## Setting and premises

Consider the steady electron equation without generation or recombination in a two-dimensional cross-section $\Omega$ of a silicon pn diode under reverse bias. The potential $\psi$ is given. With $V_T=k_BT/q$, $\varphi=\psi/V_T$, electron density $n$, diffusivity $D>0$ and the Einstein relation, the electron current density is $q\,\mathbf j$, where

$$\mathbf j=D\nabla n-Dn\nabla\varphi,\qquad \nabla\cdot\mathbf j=0 .$$

The Slotboom variable $u=n\,e^{-\varphi}$ satisfies $\nabla u=e^{-\varphi}(\nabla n-n\nabla\varphi)$, so the flux becomes a pure gradient flux:

$$\mathbf j=a\nabla u,\qquad a=D\,e^{\varphi}>0 .$$

The premises on the discretisation are these.

- $\Omega$ is a polygon with a conforming triangulation. Any two triangles are joined by a chain of triangles in which neighbours share an edge.
- $a$ and $1/a$ are bounded on each triangle, and integrals of $1/a$ are taken exactly.
- The boundary consists of contact edges, at least one in number, where $u$ is prescribed, and insulated edges, where the normal flux vanishes.

For a triangle $K$ with area $|K|$, the edge $e_i$ has length $|e_i|$ and outward unit normal $\boldsymbol\nu_i$. The interior angle between $e_i$ and $e_j$ is $\theta_{ij}$. Fluxes through edges are counted per unit depth.

## The hybridised mixed equations

The lowest-order Raviart–Thomas space on $K$ contains the fields $\boldsymbol\tau=\mathbf c+d\,\mathbf x$ with constant $\mathbf c$ and $d$. On a straight edge $\mathbf x\cdot\boldsymbol\nu$ is constant, hence so is $\boldsymbol\tau\cdot\boldsymbol\nu$.

Multiply $a^{-1}\mathbf j=\nabla u$ by $\boldsymbol\tau$ and integrate by parts. Replace $u$ inside $K$ by a constant $u_K$, and replace it on each edge by a constant multiplier $\lambda_i$, shared by the triangles that meet there. This gives

$$\int_K a^{-1}\mathbf j\cdot\boldsymbol\tau\,dx+u_K\int_K\nabla\cdot\boldsymbol\tau\,dx=\sum_{i=1}^{3}\lambda_i\,|e_i|\,\boldsymbol\tau\cdot\boldsymbol\nu_i\big|_{e_i}\qquad(1)$$

for every $\boldsymbol\tau$ in the local space, together with

$$\int_K\nabla\cdot\mathbf j\,dx=0 .\qquad(2)$$

On contact edges $\lambda$ is the edge mean of the prescribed $u$. On every other edge, called free, the sum of the outward fluxes from the adjacent triangles is zero. For an interior edge this is flux continuity, and for an insulated edge it is the boundary condition.

## Eliminating the flux and the element value

**Step 1: the flux is constant.** Write $\mathbf j=\mathbf c+d\,\mathbf x$. Then $\nabla\cdot\mathbf j=2d$, and (2) gives $d=0$.

**Step 2: the flux follows from the multipliers.** Insert constant fields $\boldsymbol\tau$ in (1). Their divergence vanishes, so $u_K$ drops out and

$$\mathbf j\int_K a^{-1}dx=\sum_j\lambda_j|e_j|\boldsymbol\nu_j .$$

Define the harmonic mean of $a$ over the triangle,

$$A_K=\left(\frac1{|K|}\int_K\frac{dx}{a}\right)^{-1}.$$

Then

$$\mathbf j=\frac{A_K}{|K|}\sum_j\lambda_j|e_j|\boldsymbol\nu_j .\qquad(3)$$

**Step 3: the element value follows.** The remaining independent test field is $\boldsymbol\tau=\mathbf x-\mathbf b$, with $\mathbf b$ the barycentre. Its divergence is 2. The distance from $\mathbf b$ to an edge is one third of the corresponding height, so its flux through each edge is $2|K|/3$. Equation (1) yields

$$u_K=\frac{\lambda_1+\lambda_2+\lambda_3}{3}-\frac{\mathbf j}{2|K|}\cdot\int_K\frac{\mathbf x-\mathbf b}{a}\,dx .$$

Thus (1) and (2) determine $\mathbf j$ and $u_K$ uniquely for given multipliers, and the free-edge conditions alone remain.

**Step 4: the edge couplings.** By (3), the outward flux through $e_i$ is

$$F_i^K=|e_i|\,\mathbf j\cdot\boldsymbol\nu_i=\sum_jM^K_{ij}\lambda_j,\qquad M^K_{ij}=\frac{A_K}{|K|}|e_i||e_j|\,\boldsymbol\nu_i\cdot\boldsymbol\nu_j .$$

For $i\ne j$ the outward normals enclose the angle $\pi-\theta_{ij}$, hence $\boldsymbol\nu_i\cdot\boldsymbol\nu_j=-\cos\theta_{ij}$. The area is $|K|=\tfrac12|e_i||e_j|\sin\theta_{ij}$. Therefore

$$\boxed{M^K_{ij}=-2A_K\cot\theta_{ij}\quad(i\neq j)}\qquad(4)$$

The divergence theorem applied to constant fields gives $\sum_j|e_j|\boldsymbol\nu_j=0$. Each row of $M^K$ therefore sums to zero, and

$$F_i^K=\sum_{j\ne i}2A_K\cot\theta_{ij}\,(\lambda_i-\lambda_j).\qquad(5)$$

## The M-matrix property

Let $M$ be the sum of the element matrices over the mesh. Let $M_{FF}$ be its block for free edges and $M_{FC}$ its block coupling free edges to contact edges. With contact values $g$, the system is

$$M_{FF}\lambda_F=-M_{FC}\,g .$$

**Positive definiteness.** For any vector $\lambda$ of edge values,

$$\lambda^{\mathsf T}M\lambda=\sum_K\frac{A_K}{|K|}\Big|\sum_{j}\lambda_j|e_j|\boldsymbol\nu_j\Big|^2\ge0 ,$$

where the inner sum runs over the edges of $K$. Suppose that the contact values are zero and the total vanishes. Then each inner sum vanishes. Two of the three vectors $|e_j|\boldsymbol\nu_j$ are linearly independent and all three add to zero, so the three multipliers of each triangle are equal. Chains of triangles carry this value through the mesh to a contact edge, where it is zero. Hence $M_{FF}$ is symmetric positive definite, whatever the angles.

**Signs.** Two distinct edges with a common vertex fix three vertices, so they belong to at most one common triangle. An off-diagonal entry of $M$ is thus either zero or the single term (4). If no triangle has an obtuse angle, every cotangent is non-negative and every off-diagonal entry is non-positive.

**Non-negative inverse.** Let $M_{FF}z=f$ with $f\ge0$ in each component. Split $z=z^+-z^-$ into non-negative parts with disjoint supports. Then

$$0\le (z^-)^{\mathsf T}f=(z^-)^{\mathsf T}M_{FF}z^+-(z^-)^{\mathsf T}M_{FF}z^- .$$

The first term on the right contains off-diagonal entries alone and is non-positive. Hence $(z^-)^{\mathsf T}M_{FF}z^-\le0$, and positive definiteness gives $z^-=0$. So $M_{FF}^{-1}$ has non-negative entries, and $M_{FF}$ is a nonsingular M-matrix.

Conversely, an obtuse angle between two free edges makes their entry positive and destroys the M-matrix sign pattern.

**Bounds and positive densities.** On a non-obtuse mesh $-M_{FC}\,g\ge0$ whenever $g\ge0$, so non-negative contact values give non-negative multipliers. Because the rows of $M$ sum to zero, a constant may be subtracted from all edge values. Subtracting the smallest contact value shows that no multiplier lies below it; the same argument for $-\lambda$ gives the upper bound.

Define the edge density by $n_e=\lambda_e/m_e$, where $m_e>0$ is the mean of $e^{-\varphi}$ on the edge. In these unknowns the matrix is $M_{FF}\,\mathrm{diag}(m_e)$. Positive column scaling preserves the off-diagonal signs and the non-negative inverse, so the M-matrix property carries over to densities.

## Where the exponential fitting appears

Take a rectangle of width $\ell$ and height $H$ with insulated top and bottom. Its diagonal runs from the upper left to the lower right corner. The lower-left triangle has harmonic mean $A_1$, the upper-right one $A_2$. Label the left, right and diagonal multipliers $\lambda_L,\lambda_R,\lambda_d$.

The two legs of each triangle are perpendicular and do not couple. By (5), zero flux through the bottom and top makes their multipliers equal to $\lambda_d$. The cotangent between a vertical leg and the diagonal is $H/\ell$, so the flux $I$ in the positive $x$ direction satisfies

$$I=\frac{2A_1H}{\ell}(\lambda_d-\lambda_L)=\frac{2A_2H}{\ell}(\lambda_R-\lambda_d).$$

Solving each equality for its difference and adding gives

$$I=\frac{2H}{\ell}\,\frac{\lambda_R-\lambda_L}{1/A_1+1/A_2}.$$

Each triangle has area $\ell H/2$, so $1/A_1+1/A_2$ is twice the mean of $1/a$ over the rectangle. If $a$ depends on $x$ alone,

$$I=H\,\frac{\lambda_R-\lambda_L}{\int_0^\ell dx/a(x)} .\qquad(6)$$

This is the flux of the one-dimensional continuous problem with the same end values. In a row of such rectangles $I$ is common to all, and adding the differences of $\lambda$ extends (6) to the whole row.

For constant $D$ and $\varphi$ linear in $x$, let $\delta=\varphi_R-\varphi_L\neq0$ and $B(z)=z/(e^z-1)$. Since

$$\int_0^\ell e^{-\varphi}dx=\ell e^{-\varphi_L}\frac{1-e^{-\delta}}{\delta},$$

and $\lambda=n e^{-\varphi}$ on the vertical edges, (6) becomes

$$I=\frac{DH}{\ell}\left[B(\delta)\,n_R-B(-\delta)\,n_L\right],$$

the Scharfetter–Gummel flux.

The Scharfetter–Gummel weight $B(\delta)$ of $n_R$ is compared with the weight $1-\delta/2$ that results when $\nabla n$ is replaced by the difference quotient and $n$ in the drift term by the mean of $n_L$ and $n_R$. Both are plotted against $\delta>0$ in units of $DH/\ell$. They agree for small $\delta$, but the centred weight changes sign at $\delta=2$, whereas $B(\delta)$ stays positive and decays towards zero.

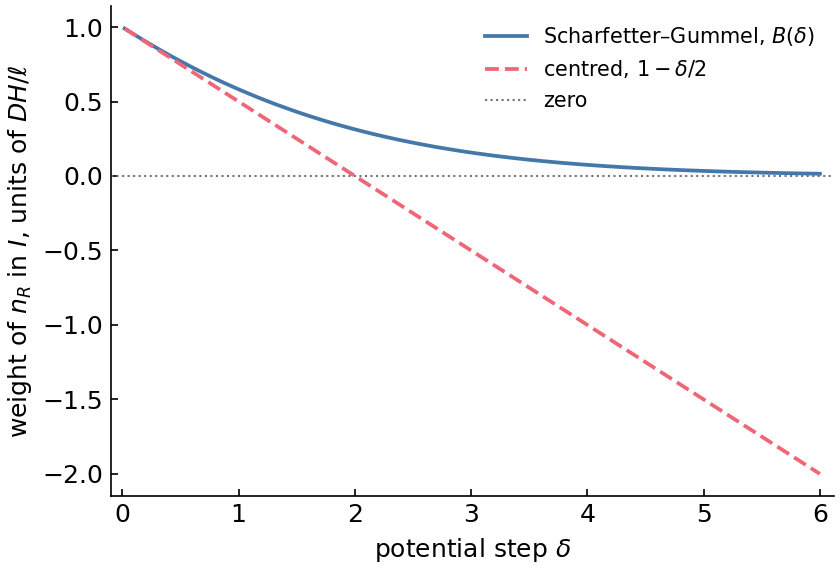

## Numerical illustration: a reverse-biased silicon diode

**Model data.** An abrupt junction at 300 K has doping $N=$ 10¹⁷ cm⁻³ on both sides and a reverse bias $V_R=$ 2 V. The static dielectric constant of silicon is $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute). The intrinsic density $n_i=$ 10¹⁰ cm⁻³ and the electron diffusivity $D=$ 20 cm²/s are assumed parameters. The currents and densities below are therefore those of the model.

The strip has height $H=$ 500 nm. It starts at the p contact, crosses a neutral p region of length $L_p=$ 1000 nm with $\psi=0$, and then a depletion region of width $W$. Its right end is the edge of the neutral n region. Top and bottom are insulated.

**Potential.** The charge density is taken as $-qN$ in the left half of the depletion region and $+qN$ in the right half. The total potential step is

$$V=2V_T\ln\frac{N}{n_i}+V_R .$$

With $s$ the distance from the left edge divided by $W$, integrating Poisson's equation twice from zero field gives $\psi=qNW^2s^2/(2\varepsilon_r\varepsilon_0)$ for $s\le\frac12$. By antisymmetry about the midpoint, $\psi=V/2$ at $s=\frac12$. Hence

$$W=\sqrt{\frac{4\varepsilon_r\varepsilon_0V}{qN}},\qquad
\psi=\begin{cases}2Vs^2,&s\le\frac12\\ V\left[1-2(1-s)^2\right],&s\ge\frac12.\end{cases}$$

The values are $V=$ 2.83 V and $W=$ 271 nm.

**Boundary values.** At the p contact $n=n_i^2/N$, so $u_L=n_i^2/N$. At the right end $n=N$, so $u_R=Ne^{-V/V_T}=u_Le^{-V_R/V_T}$.

**Mesh and coefficients.** The neutral and depletion regions each form one rectangle, divided as above. All four triangles are right-angled. In the neutral region $A=D$. In the depletion region the vertical extent of the triangles at $s$ is $H(1-s)$ and $Hs$, respectively, which gives

$$\frac{D}{A_1}=2\int_0^1(1-s)e^{-\varphi}ds,\qquad \frac{D}{A_2}=2\int_0^1 s\,e^{-\varphi}ds .$$

Equation (4) then yields these off-diagonal entries:

| Triangle | $A/D$ | diagonal–vertical, units of $D$ | diagonal–horizontal, units of $D$ |
|---|---:|---:|---:|
| neutral, both | 1 | −1 | −4 |
| depletion, lower left | 8.68 | −32.1 | −9.40 |
| depletion, upper right | 219 | −810 | −237 |

**Solution.** There are seven free edges: two diagonals, four horizontal edges and the vertical edge between the rectangles. Solving their flux equations gives:

| Edge | $\lambda/u_L$ |
|---|---:|
| diagonal, neutral region | 0.508 |
| vertical edge between the regions | 0.0159 |
| diagonal, depletion region | 6.08 × 10⁻⁴ |

Each horizontal edge has the value of the diagonal in its rectangle. The multipliers decrease from the p contact towards the n side and lie between the contact values, as the M-matrix property requires. On the vertical edge between the regions $\varphi=0$, so its electron density is 15.9 cm⁻³.

The electron current density averaged over the strip height has magnitude

$$|J_n|=qD\,\frac{u_L-u_R}{L_p+W\int_0^1e^{-\varphi}ds},$$

which equals 3.15 × 10⁻¹¹ A/cm². The solution of the seven edge equations gives this same value, in agreement with (6). Since $u_R<u_L$, the electric current flows from the n side to the p side, the reverse direction of the diode.